**Claim: "With 100 bohr of vacuum between them, insulating monolayers no longer overlap, so each one screens as if it were alone."**

Test it on a model monolayer, an array of Gaussian wells whose in-plane polarizability comes from a random-phase calculation. Here it is treated as a sheet of zero thickness. An external potential varies as a cosine along $x$ and is the same on every sheet; the maps and curves show only the potential that the sheets add in response.

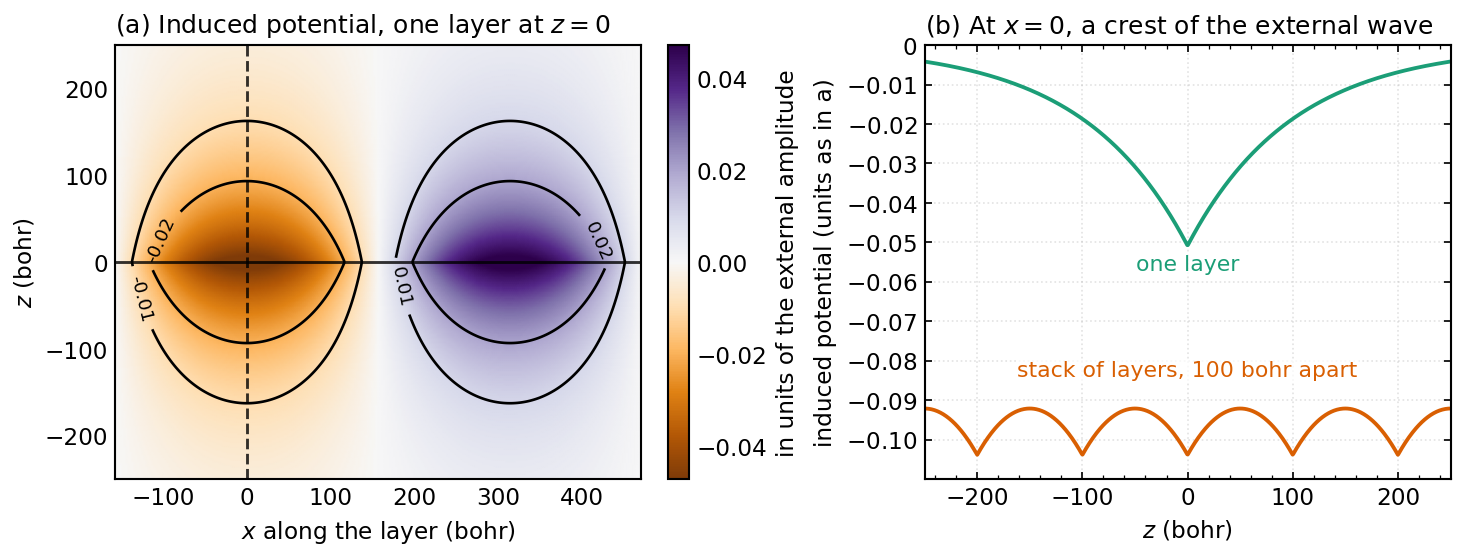

Compare the cusps at $z=0$ in panel (b). The orange one lies about twice as deep as the teal one, so about half of the induced potential on a layer in the stack comes from other layers. Electron overlap isn't needed for this: the potential of a charge wave reaches into the vacuum.

Panel (a) tells you how far. The centres of the two coloured lobes are half a wavelength apart, about 314 bohr. Outside the sheet, Laplace's equation makes a wave of wavelength $\lambda$ decay over a height $\lambda/2\pi$, here $314/\pi\approx100$ bohr. The spacing in the stack is just one decay length.

**How much charge does each layer carry?**

The charge isn't plotted, but the cusps give it. First suppose that every layer in the stack kept the charge wave it has when alone. The teal curve then supplies all the contributions. The nearest neighbour adds about $-0.019$, and each further one is weaker by $e^{-1}\approx0.37$. One side sums to

$$\frac{-0.019}{1-0.37}\approx-0.030,$$

and both sides to $-0.060$. Add the teal cusp itself and you reach about $-0.11$. The orange cusps stop short of that, so each layer must carry less charge than it would alone.

For a sharper estimate, use the fact that a sheet responds to the total potential on it, external plus induced. The amplitude of its charge wave is proportional to that total. With $d$ for the depth of a cusp, taken as positive, and the external amplitude equal to 1,

$$\frac{\sigma_{\rm stack}}{\sigma_{\rm one}}=\frac{1-d_{\rm stack}}{1-d_{\rm one}}.$$

Put in your two readings: the ratio comes out near 0.94. Each layer in the stack carries some 6% less induced charge than a lone layer, while the induced potential on it is twice as large. The neighbours weaken the potential that drives it, yet their own tails more than make up for the lost charge.

The claim does hold when the spacing is much larger than $\lambda/2\pi$. "Far apart" is thus set by the wavelength of the disturbance as well as by the extent of the electron density.